## Appendix: One-quarter power law for hydrogen donors in SnO2

### A.1 Premises and conventions

A SnO2 crystal of fixed volume is in equilibrium with a large gas reservoir at temperature $T$ that contains H2 at partial pressure $p$. Energies are per particle, concentrations are per volume of crystal, and $k$ is Boltzmann's constant. The symbol $h=[\mathrm{H}^+]$ denotes the concentration of interstitial protons and $n$ that of conduction electrons. The derivation rests on these premises:

1. The gas is ideal. The crystal exchanges hydrogen with it, while the tin and oxygen content of the crystal stays fixed.
2. All dissolved hydrogen is present as interstitial protons. They occupy equivalent sites of concentration $N_s$, at most one per site, do not interact, and are dilute: $h\ll N_s$.
3. The electrons occupy a parabolic, isotropic conduction band with edge $E_c$ and effective mass $m^*$. They are nondegenerate: $n\ll N_c$, with $N_c$ defined in (A4).
4. Protons and electrons are the charged species that enter the neutrality condition, so $n=h$. Section A.5 relaxes this premise.

The reaction is

$$\mathrm{H_2(gas)}\rightleftharpoons 2\,\mathrm{H}^+ + 2\,e^- . \tag{A1}$$

### A.2 The three chemical potentials

**Hydrogen gas.** At constant temperature, the chemical potential of an ideal gas component obeys $d\mu=(kT/p)\,dp$. Integration from a reference pressure $p^\circ$ to $p$ gives

$$\mu_{\mathrm{H_2}}=\mu^\circ(T)+kT\ln\frac{p}{p^\circ}. \tag{A2}$$

**Protons.** Let $N$ protons be distributed over $M$ sites. Each contributes a free energy $\varepsilon_H$, which contains its binding energy and its vibrational free energy. There are $M!/[N!(M-N)!]$ arrangements, so

$$F_H=N\varepsilon_H-kT\ln\frac{M!}{N!\,(M-N)!}.$$

For large $N$ and $M-N$, Stirling's formula $\ln X!\simeq X\ln X-X$ gives $\partial F_H/\partial N=\varepsilon_H+kT\ln[N/(M-N)]$. Division of numerator and denominator by the volume yields

$$\mu_H=\varepsilon_H+kT\ln\frac{h}{N_s-h}\;\simeq\;\varepsilon_H+kT\ln\frac{h}{N_s}, \tag{A3}$$

where the second form uses $h\ll N_s$.

**Electrons.** With both spin directions counted, the density of states at energy $E$ above the band edge is $(2m^*/\hbar^2)^{3/2}\sqrt{E}/(2\pi^2)$. In the nondegenerate case the occupation is $\exp[-(E_c+E-\mu_e)/kT]$. Therefore

$$n=e^{-(E_c-\mu_e)/kT}\,\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\int_0^\infty\sqrt{E}\,e^{-E/kT}\,dE .$$

The integral equals $\tfrac12\sqrt{\pi}\,(kT)^{3/2}$, so that

$$n=N_c\,e^{-(E_c-\mu_e)/kT},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}, \tag{A4}$$

and, after inversion,

$$\mu_e=E_c+kT\ln\frac{n}{N_c}. \tag{A5}$$

The energies $\varepsilon_H$ and $E_c$ each depend on the electrostatic potential inside the crystal. A shift of that potential by $V$ adds $+eV$ to the first and $-eV$ to the second. Their sum is unchanged, so the equilibrium of neutral proton–electron pairs does not depend on the choice of potential.

### A.3 Equilibrium and the mass-action law

Dissolving one H2 molecule creates two protons and two electrons. One proton–electron pair therefore removes half a molecule from the reservoir. Per volume of crystal, the function to be minimised at fixed $T$ and $p$ is

$$\varphi(h)=f_H(h)+f_e(n)-\tfrac12\mu_{\mathrm{H_2}}h,\qquad n=h .$$

Here $f_H$ and $f_e$ are the free-energy densities whose derivatives are $\mu_H$ and $\mu_e$. Integration of (A3) and (A5) from zero concentration gives

$$f_H=h\varepsilon_H+kT\,h\left(\ln\frac{h}{N_s}-1\right),\qquad f_e=nE_c+kT\,n\left(\ln\frac{n}{N_c}-1\right).$$

Since $dn/dh=1$, the condition $d\varphi/dh=0$ reads

$$\mu_H+\mu_e=\tfrac12\mu_{\mathrm{H_2}} . \tag{A6}$$

The second derivative is $kT(1/h+1/n)>0$, so a stationary point is a minimum, and there is at most one.

Define the standard free energy of dissolution per hydrogen atom,

$$g=\varepsilon_H+E_c-\tfrac12\mu^\circ . \tag{A7}$$

Insertion of (A2), (A3) and (A5) in (A6) gives

$$g+kT\ln\frac{h\,n}{N_sN_c}=\frac{kT}{2}\ln\frac{p}{p^\circ},$$

and exponentiation gives

$$h\,n=N_sN_c\,e^{-g/kT}\left(\frac{p}{p^\circ}\right)^{1/2}. \tag{A8}$$

Squaring this relation puts it in the form that belongs to reaction (A1):

$$K\equiv\frac{h^2n^2}{p}=\frac{N_s^2N_c^2}{p^\circ}\,e^{-2g/kT}. \tag{A9}$$

The right-hand side contains neither $p$ nor the concentrations, so $K$ is constant at fixed temperature. In this convention $K$ has the dimension of concentration to the fourth power divided by pressure.

### A.4 Neutrality and the power law

Neutrality requires $n=h$. Equation (A9) then becomes $n^4=Kp$. Its one positive root is

$$\boxed{\,n=[\mathrm{H}^+]=(Kp)^{1/4}=\sqrt{N_sN_c}\;e^{-g/2kT}\left(\frac{p}{p^\circ}\right)^{1/4}.\,} \tag{A10}$$

The exponent has two sources. The gas molecule splits into two atoms, which gives the product $hn$ the pressure dependence $p^{1/2}$. Neutrality then shares this dependence equally between the two factors. At fixed temperature, a sixteenfold increase of the hydrogen pressure doubles the electron concentration.

The Fermi level follows from (A5) and (A10):

$$\left(\frac{\partial(\mu_e-E_c)}{\partial\ln p}\right)_T=\frac{kT}{4}.$$

### A.5 A fixed background charge

Let the crystal also contain ionised donors and acceptors whose net positive charge corresponds to a concentration $N_0$, independent of $p$. A positive $N_0$ means that donors prevail, a negative one that acceptors do. Neutrality now reads

$$n=h+N_0 .$$

Again $dn/dh=1$, so conditions (A6) and (A8) are unchanged. Write $n_0=(Kp)^{1/4}$ for the value without background. Then $hn=n_0^2$, and elimination of $h$ gives $n^2-N_0n-n_0^2=0$. The positive root is

$$n=\frac{N_0}{2}+\sqrt{\frac{N_0^2}{4}+n_0^2}. \tag{A11}$$

To find the local exponent, differentiate the quadratic equation with respect to $\ln p$. Because $n_0^2\propto p^{1/2}$,

$$(2n-N_0)\frac{dn}{d\ln p}=\frac{n_0^2}{2}.$$

Division by $n(2n-N_0)$, together with $n_0^2=hn$ and $2n-N_0=n+h$, yields

$$s\equiv\frac{d\ln n}{d\ln p}=\frac{h}{2(n+h)}. \tag{A12}$$

This exponent equals $1/4$ when $h=n$, that is, when $N_0=0$. The limits follow from (A11):

| Background | Electron concentration | Exponent $s$ |
|---|---|---|
| $N_0\gg n_0$ | $n\to N_0$ | $0$ |
| $\lvert N_0\rvert\ll n_0$ | $n\to n_0$ | $1/4$ |
| $N_0<0,\ \lvert N_0\rvert\gg n_0$ | $n\to n_0^2/\lvert N_0\rvert$ | $1/2$ |

For a small background, expansion of (A11) to first order gives $n\simeq n_0+N_0/2$. The electron concentration thus changes by half the added charge, because the proton concentration falls by the other half.

### A.6 Numerical illustration: SnO2 in dilute H2

Consider a SnO2 crystal at 600 K in argon with an H2 mole fraction of 0.01, at a total pressure of 10⁵ Pa. The reference pressure is $p^\circ=$ 10⁵ Pa. For an ideal mixture the partial pressure of hydrogen is $p=$ 1000 Pa.

**Inputs.** The compiled lattice constants are $a=$ 4.73735 Å and $c=$ 3.1864 Å (room temperature; Hiroi 2015). The model uses them unchanged at 600 K and assumes 4 proton sites per tetragonal cell of volume $a^2c$. Further assumed parameters are an electron mass $m^*$ of 0.3 free-electron masses and a dissolution free energy $g=$ 0.8 eV at the stated temperature. The concentrations below are therefore results of the model.

**Evaluation.** The site concentration and the effective density of states are

- $N_s=$ 5.59 × 10²² cm$^{-3}$,
- $N_c=$ 1.17 × 10¹⁹ cm$^{-3}$.

Equation (A9) gives $K=$ 1.55 × 10⁶⁵ cm$^{-12}$ Pa$^{-1}$, and (A10) gives

$n=[\mathrm{H}^+]=$ **1.12 × 10¹⁷ cm$^{-3}$**.

By (A5), the Fermi level lies 0.240 eV below the conduction-band edge.

**Check of the dilute limits.** The ratios $h/N_s=$ 2.0 × 10⁻⁶ and $n/N_c=$ 0.0096 compare the concentrations with the limits $h\ll N_s$ and $n\ll N_c$. The joint effect of these limits follows from a solution without them. With $\eta=(\mu_e-E_c)/kT$, Fermi–Dirac statistics and the first form of (A3) turn (A6) into

$$n=N_c\,\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}},\qquad \frac{h}{N_s-h}=\left(\frac{p}{p^\circ}\right)^{1/2}e^{-g/kT}\,e^{-\eta}.$$

The numerical solution with $n=h$ is 1.11 × 10¹⁷ cm$^{-3}$. The power law exceeds it by 0.17 percent.

**Check of neutrality.** For holes in a parabolic valence band, the mirror image of (A4) gives the hole concentration $N_cN_v e^{-E_g/kT}/n$, where $N_v$ is $N_c$ with the hole mass in place of $m^*$. The compiled gap is $E_g=$ 3.73 eV (Miglio 2020), used here without a temperature correction, and the assumed hole mass is 1 free-electron mass. The ratio of holes to electrons is then 3.1 × 10⁻²⁷, so holes do not alter the neutrality condition at the printed precision.

An assumed donor background $N_0=$ 10¹⁶ cm$^{-3}$ changes the electron concentration to 1.17 × 10¹⁷ cm$^{-3}$ by (A11), and the proton concentration to 1.07 × 10¹⁷ cm$^{-3}$. The local exponent (A12) becomes 0.239, compared with $1/4$ for the crystal without background charge.

At which hydrogen pressures does a fixed background charge hide the one-quarter power law? The figure shows $n$ from (A11) against $p$ for $N_0=0$ and for $N_0=\pm$3 × 10¹⁶ cm$^{-3}$, with $T=$ 600 K, $g=$ 0.8 eV and the other model parameters as above. Towards high pressure the three curves draw together along the power law, whereas towards low pressure the donor curve levels off at $N_0$ and the acceptor curve steepens to the exponent $1/2$.

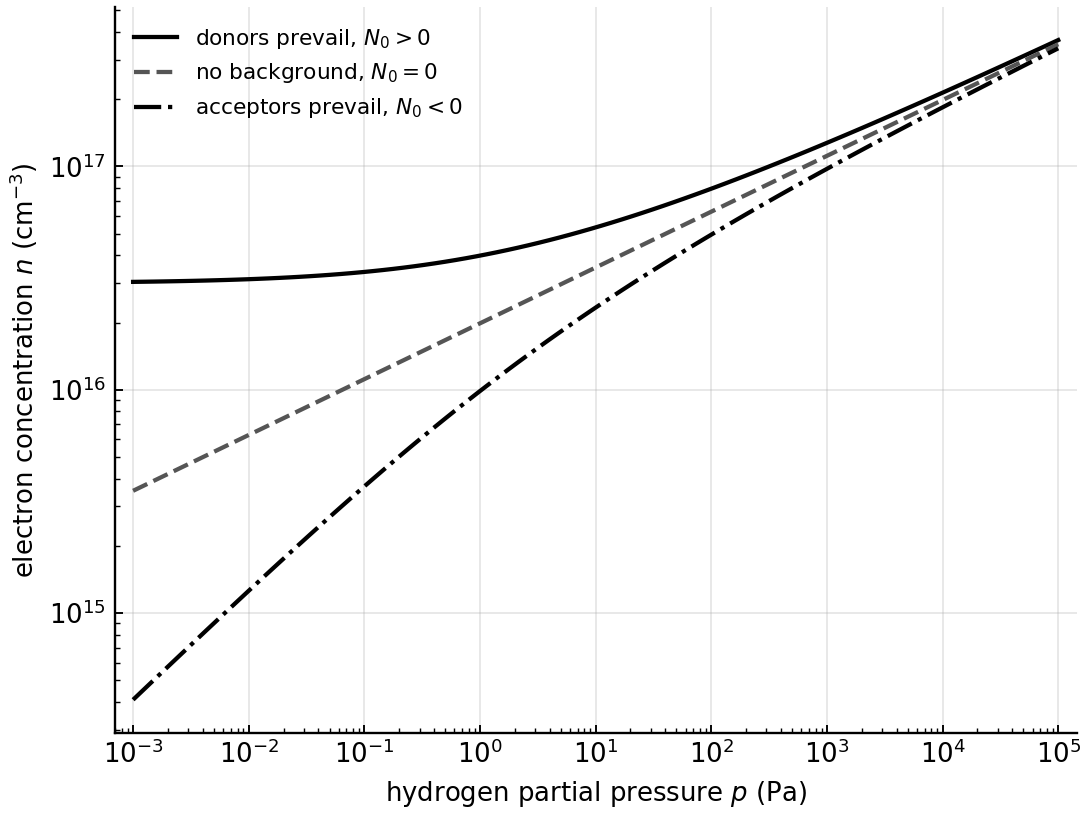

